In a periodic quantum-cascade structure, the difference between the net electron currents on either side of a subband is the rate at which that subband stores charge. For the upper laser subband $u$, with electron density $n_u$ per area,

$$J_{\text{before}}-J_{\text{after}}=e\,\frac{dn_u}{dt}=e\,n_s\,\frac{d}{dt}\!\left(\frac{n_u}{n_s}\right),$$

where $n_s$ is the total electron density per area in one period, $e>0$, and $J$ is positive for electrons moving downstream. A current difference and the slope of a population fraction, taken at the same instant, therefore determine $n_s$, although neither contains it alone.

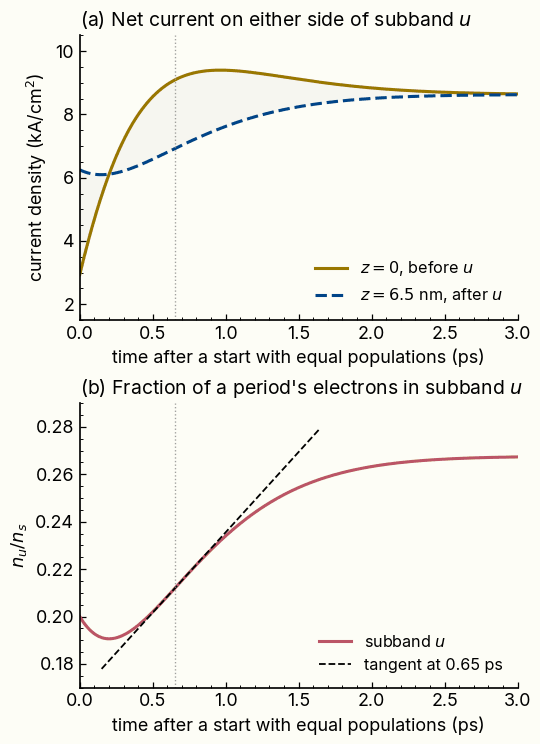

The example is a rate-equation model with five subbands per period at 200 K. Its hopping times are chosen inputs, and every period starts with its electrons shared equally among the subbands. Coherence between subbands is neglected, an approximation that is least secure in such a fast transient.

**Estimate of the sheet density.** The dotted vertical line marks the same time in both panels. In panel (b), the dashed tangent rises from about 0.178 at 0.15 ps to 0.280 at 1.65 ps, so its slope is

$$\frac{0.280-0.178}{1.50\ \text{ps}}=0.068\ \text{ps}^{-1}.$$

In panel (a), the vertical distance between the curves on the dotted line gives $\Delta J$. Since 1 kA/cm² carries $6.24\times10^{9}$ electrons per cm² per ps,

$$n_s=\frac{6.24\times10^{9}}{0.068}\,\Delta J\approx 9.2\times10^{10}\,\Delta J,$$

with $\Delta J$ in kA/cm² and $n_s$ in cm⁻². The distance read from the panel should reproduce the model's input, $2\times10^{11}$ cm⁻², to within several per cent.

**Choice of instant.** The estimate fails where the curves in (a) cross: there the population in (b) passes through its minimum, and the quotient becomes $0/0$. It also loses precision towards the right edge, where the currents merge. A steady current, however accurately known, does not yield $n_s$ by this route.

**Integral form.** The shaded area to the right of the crossing is the charge per area that $u$ gains after its minimum. The fraction rises by about 0.076, which for the density above corresponds to 2.4 kA ps/cm², or 2.4 nC/cm². A rectangle between neighbouring labelled ticks in (a) represents 1 kA ps/cm², so the area can be checked by counting rectangles, without drawing a tangent.

The plotted quantities are currents of electrons crossing a plane. In a one-dimensional device, the total current, which includes displacement current, is the same at every plane; an ammeter in the external circuit would therefore not register $\Delta J$.